# Which curve is which?

Electrons in a silicon channel are scattered by a fixed charge in the thick oxide behind the interface. In this model, three factors reduce the squared matrix element $|M|^2$ at wavevector transfer $q$:

- **Charge depth:** the charge sits a distance $d$ behind the interface, giving $e^{-2qd}$.
- **Envelope:** the electrons are spread over distances $z$ in front of it, with density $\rho(z)$. The potential, decaying as $e^{-qz}$, is averaged over them and then squared.
- **Screening:** the channel electrons rearrange and weaken the potential.

Cover the legend of panel (b). Match each curve to its factor by shape alone, then rank the three by how strongly they reduce $|M|^2$, first at $q=0.1\ \mathrm{nm^{-1}}$ and then at the right edge.

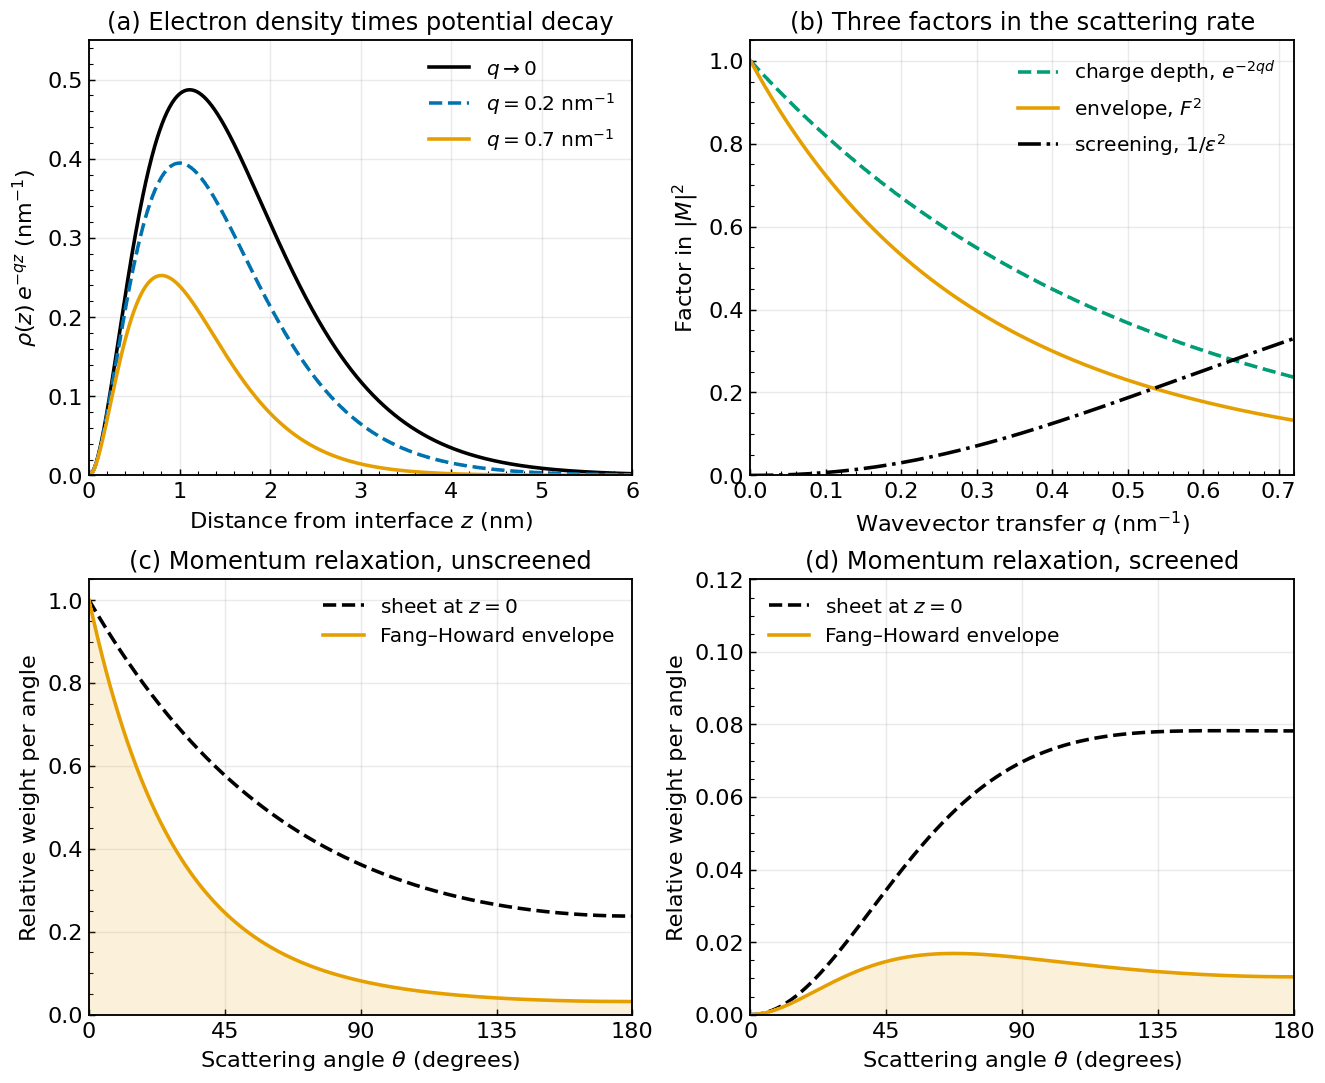

## Naming the curves

Distance cannot matter when the potential varies infinitely slowly along the interface, so both distance factors start at 1. Screening works best at long wavelengths, so its curve starts at 0.

To separate the two falling curves, measure their halvings. A pure exponential takes equal steps in $q$. The upper curve reaches 0.5 near $q=0.35\ \mathrm{nm^{-1}}$ and 0.25 near 0.69: equal steps, so this is the charge depth, with

$$d=\frac{\ln 2}{2\times0.35\ \mathrm{nm^{-1}}}\approx1\ \mathrm{nm}.$$

The lower curve needs about 0.22 for its first halving and 0.25 for its second. That slowing marks an average over many distances. Panel (a) shows its origin: as $q$ grows, the peak moves towards the wall, because the nearest electrons supply more and more of what is left.

## Ranking the effects

At $q=0.1\ \mathrm{nm^{-1}}$, screening leaves less than 1% of $|M|^2$, while each distance factor leaves more than 70%. The order, strongest reduction first, is screening, envelope, charge depth.

At the right edge it is envelope, charge depth, screening. The strongest effect has become the weakest.

Find where the screening curve crosses the envelope curve and convert that $q$ to an angle. For an electron of energy $k_BT$ at 300 K, elastic scattering through $\theta$ gives $q=0.72\sin(\theta/2)\ \mathrm{nm^{-1}}$. The crossing lies close to right-angle scattering. Screening is therefore the largest reduction for forward deflections, and the envelope for most backward ones. The screening curve assumes that all electrons share the lowest subband and respond as they would at long wavelength, so the crossing angle is an estimate.

Panels (c) and (d) show what this does to momentum relaxation. At any one angle, the ratio of the orange curve to the dashed one is the same in both panels. Yet the ratio of the areas beneath them drops from 0.43 to 0.22, because screening removes the small angles, where the envelope hardly mattered. The envelope's effect on the relaxation rate thus grows from roughly a factor of two to more than four.